# Which LiH modes carry the energy drift

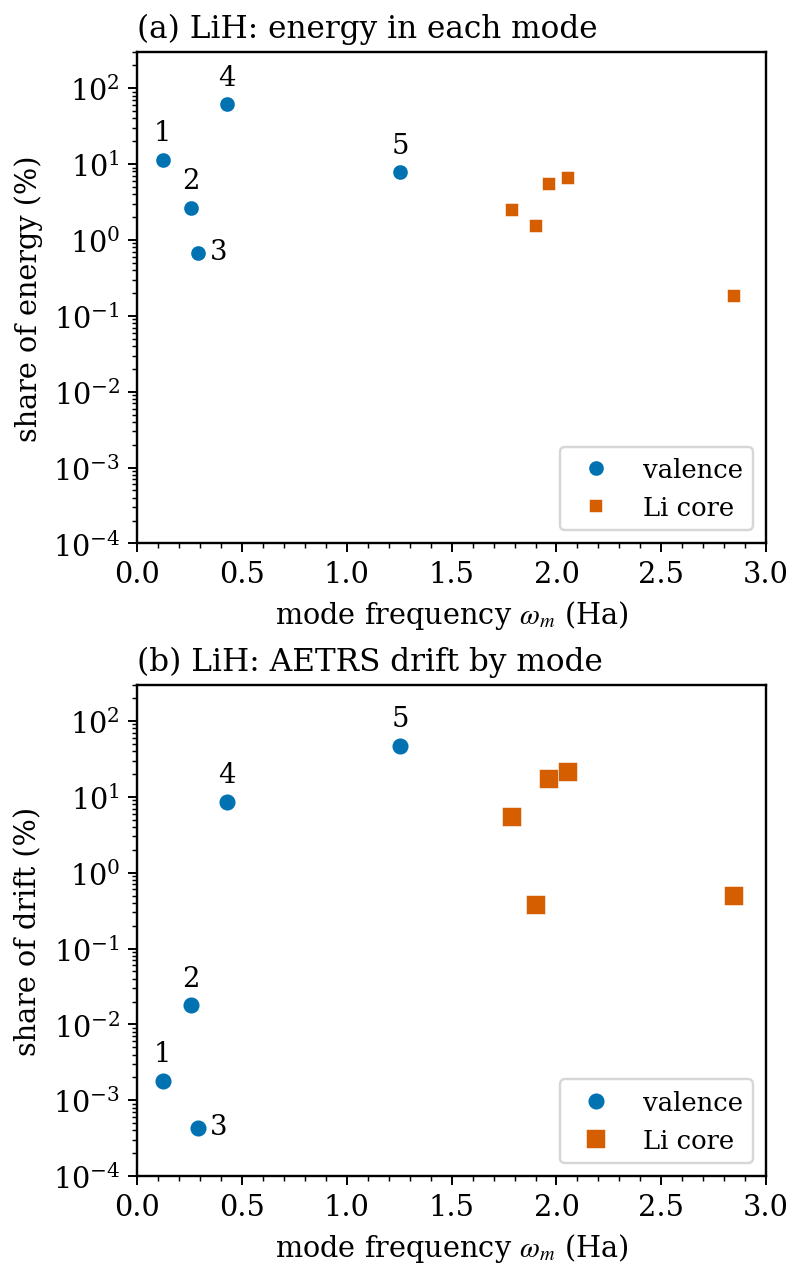

The modes come from linear-response TDDFT (local density approximation, 6-31G basis) after a weak kick along the bond. AETRS propagates with an extrapolated Hamiltonian; the drift shares hold for small time steps and early times.

| Mode | Energy (%) | Drift (%) | Drift/energy |
|---|---:|---:|---:|
| 1 | 11 | 0.002 | 0.0002 |
| 4 | 60 | 9 | 0.15 |
| 5 | 8 | 45 | 6 |
| Core, just above 2 Ha | 7 | 20 | 3 |

The last column is each mode's growth rate relative to the energy-weighted mean. It spans more than four decades. Modes below 0.3 Ha are negligible for the drift; those above 1 Ha supply about nine tenths of it from a quarter of the energy.

Frequency alone doesn't set the rate. Find the one orange square that sinks from (a) to (b): its ratio is only about 1/4, although it lies well above mode 5 in frequency. The rate scales as $\omega_m^2(\omega_m^2-\overline{\Delta^2})$, where $\overline{\Delta^2}$ is the mode's mean squared orbital-energy gap. The bracket must therefore be small: electron interaction barely shifts this mode.

These shares belong to this basis; the drift isn't a converged property of LiH.